**Student:** Suppose half of a dopant's diffusion in silicon runs on vacancies. I inject self-interstitials, they annihilate vacancies, and that half slows down. Shouldn't the dopant be retarded?

**Lecturer:** You have counted the loss but not the gain. Let $C_I$ and $C_V$ be the interstitial and vacancy concentrations, with a star for equilibrium at the same temperature and Fermi level. Let $f$ be the interstitial-assisted fraction of the equilibrium diffusivity $D^*$, with $0<f<1$. Our premises are:

- The dopant is dilute and moves by these two mechanisms alone.
- Each contribution is proportional to its own defect concentration.
- The defect concentrations are uniform in space, so $D$ is the coefficient in Fick's law.
- Recombination is in local equilibrium, $C_IC_V=C_I^*C_V^*$.

With $s=C_I/C_I^*$, the last premise gives $C_V/C_V^*=1/s$, so

$$\frac{D}{D^*}=f\,s+\frac{1-f}{s}.$$

Injection means $s>1$, and retardation means $D<D^*$. Take a model dopant with $f=$ 0.5 and $s=$ 2. The interstitial part gains 0.500 and the vacancy part loses 0.250, both in units of $D^*$. The gain wins.

## Which variables can matter?

**Student:** Why just $s$ and $f$? There are four concentrations in the problem.

**Lecturer:** Count them. We have $D$, the two equilibrium contributions $fD^*$ and $(1-f)D^*$, and four concentrations. These seven quantities have two independent dimensions, diffusivity and concentration, which leaves five groups:

$$\frac{D}{D^*},\quad f,\quad \frac{C_I}{C_I^*},\quad \frac{C_V}{C_V^*},\quad \frac{C_I^*}{C_V^*}.$$

Proportionality removes the last group, because each contribution is scaled by its own ratio. Recombination equilibrium removes $C_V/C_V^*$. So $D/D^*$ is a function of $s$ and $f$.

## How deep can retardation go?

**Student:** One value of $s$ proves little. Perhaps a gentler injection works.

**Lecturer:** Then complete the square:

$$\frac{D}{D^*}-2\sqrt{f(1-f)}=\left(\sqrt{fs}-\sqrt{\frac{1-f}{s}}\right)^2\ge 0.$$

The square vanishes when the two contributions are equal, so

$$\left(\frac{D}{D^*}\right)_{\min}=2\sqrt{f(1-f)}\quad\text{at}\quad s_m=\sqrt{\frac{1-f}{f}}.$$

For $f=1/2$ the minimum is 1, at $s_m=1$. No injection, gentle or strong, retards this dopant.

**Student:** And for other dopants?

**Lecturer:** Factor the change:

$$\frac{D}{D^*}-1=\frac{(s-1)\,[fs-(1-f)]}{s}.$$

For $s>1$ this is negative when $s<(1-f)/f=s_m^2$. Such an $s$ exists if and only if $f<1/2$. For $f>1/2$ the retardation window is $s_m^2<s<1$, which calls for an interstitial deficit. At $f=1/2$ the window has closed, and the change is $(s-1)^2/(2s)$.

Here are the limits for our dopant and for two assumed comparison values of $f$:

| $f$ | $s_m$ | Window end $s_m^2$ | Minimum $D/D^*$ |
|---|---|---|---|
| 0.5 | 1 | 1 | 1 |
| 0.4 | 1.22 | 1.50 | 0.980 |
| 0.1 | 3 | 9 | 0.600 |

## Small and large supersaturation

**Student:** Near $s=1$, the gain and loss for $f=1/2$ should cancel. Where does the enhancement come from?

**Lecturer:** From second order. Put $x=\ln s$:

$$\frac{D}{D^*}=\cosh x-(1-2f)\sinh x=1-(1-2f)x+\frac{x^2}{2}+O(x^3).$$

The linear and quadratic terms have equal size at $|x|=2|1-2f|$. For $f=1/2$ this crossover moves to $x=0$: the linear term is absent, and $D/D^*=\cosh x=1+x^2/2+O(x^4)$.

Away from equilibrium, the crossover between the mechanisms lies at $s_m$:

| Regime | Leading term | Correction |
|---|---|---|
| $s\gg s_m$ | $fs$ | $+(1-f)/s$ |
| $s\ll s_m$ | $(1-f)/s$ | $+fs$ |

Relative to the leading term, the correction is $(s_m/s)^2$ in the first row and $(s/s_m)^2$ in the second. To keep it below 0.01 for our dopant, $s$ must exceed 10 or lie below 0.100.

These are the values for $f=$ 0.5 at chosen supersaturations:

| $s$ | Interstitial part | Vacancy part | $D/D^*$ |
|---|---|---|---|
| 0.1 | 0.0500 | 5 | 5.05 |
| 1.1 | 0.550 | 0.455 | 1.005 |
| 2 | 1 | 0.250 | 1.25 |
| 10 | 5 | 0.0500 | 5.05 |

**Student:** The first and last rows give the same total. Coincidence?

**Lecturer:** Symmetry. Swapping $s\to1/s$ and $f\to1-f$ exchanges the mechanisms, and $f=1/2$ is its own partner. In fact all dopants share one curve:

$$\frac{D}{D^*}=2\sqrt{f(1-f)}\;\cosh\!\left(\ln\frac{s}{s_m}\right).$$

Changing $f$ shifts the curve along $\ln s$ and rescales its height.

$s$ varies along the horizontal axis of the plot, which shows $D/D^*$ in recombination equilibrium for fixed $f=$ 0.5, 0.4 and 0.1, with both axes logarithmic. The curves have the same shape, and as $f$ decreases their minimum moves to larger $s$ and smaller $D/D^*$. For $f=$ 0.5 the curve only touches the line $D=D^*$, while for $f=$ 0.1 it runs well below the line over a wide window of $s>1$.

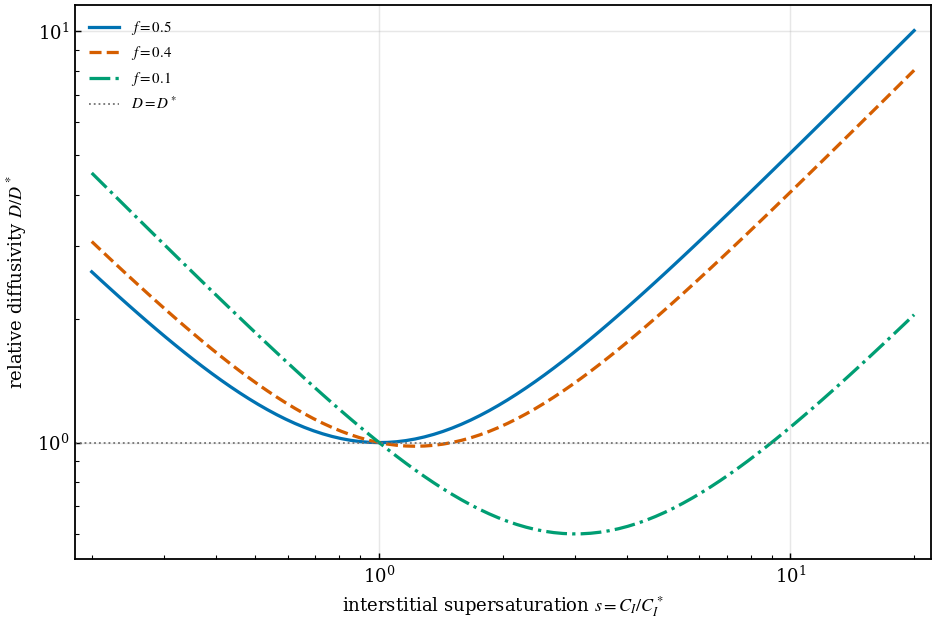

**Student:** Can I read $\ln s$ as an energy?

**Lecturer:** Yes, for dilute, ideal interstitials: their chemical potential exceeds its equilibrium value by $\Delta\mu=k_BT\ln s$. For $f=1/2$, then, $D/D^*=\cosh(\Delta\mu/k_BT)$. Doubling the diffusivity at 1300 K takes $\Delta\mu=k_BT\,\operatorname{arcosh}2=$ 148 meV, or $s=$ 3.73.

## Small $f$, and $f$ near one half

**Student:** What if $f$ is slightly below one half? Surely I then get useful retardation.

**Lecturer:** Write $f=1/2-\epsilon$ and expand for small $\epsilon$:

$$s_m=1+2\epsilon+O(\epsilon^2),\qquad \left(\frac{D}{D^*}\right)_{\min}=\sqrt{1-4\epsilon^2}=1-2\epsilon^2+O(\epsilon^4).$$

The position of the minimum moves linearly, but its depth grows quadratically. For $f=$ 0.4 the greatest reduction is 2.02 %.

At the other end, for $f\ll1$,

$$s_m=\frac{1}{\sqrt f}\left(1-\frac f2+\dots\right),\qquad \left(\frac{D}{D^*}\right)_{\min}=2\sqrt f\left(1-\frac f2+\dots\right).$$

Deep retardation therefore needs a small $f$ and a large supersaturation together. The leading law $2\sqrt f$ reaches 1 at $f=1/4$, where the full minimum is $\sqrt3/2$. That marks the crossover from the square-root law to the flat top near $f=1/2$. The range $f>1/2$ follows by the symmetry.

**Student:** And at $f=0$?

**Lecturer:** Then $D/D^*=1/s$. It falls towards zero as $s$ grows, without reaching a minimum.

## What if recombination lags?

**Student:** My last objection: you assumed recombination equilibrium. Drop it, and does your prohibition survive?

**Lecturer:** It acquires a condition. Let $p=C_IC_V/(C_I^*C_V^*)$. The vacancy term becomes $(1-f)p/s$, and the same square gives, at fixed $p$,

$$\left(\frac{D}{D^*}\right)_{\min}=2\sqrt{f(1-f)\,p}\quad\text{at}\quad s=\sqrt{\frac{(1-f)p}{f}}.$$

For $f=1/2$ the bound is $\sqrt p$, so retardation requires $p<1$. With an assumed $p=$ 0.81, the lowest ratio is 0.900.

**Student:** So if I inject interstitials before the vacancies have responded, I could see retardation?

**Lecturer:** No. Then $C_V=C_V^*$ and $p=s>1$, so $D/D^*=(1+s)/2>1$ for your dopant. As the vacancies relax to recombination equilibrium at fixed $s$, the ratio falls to $(s+1/s)/2$, which still exceeds 1.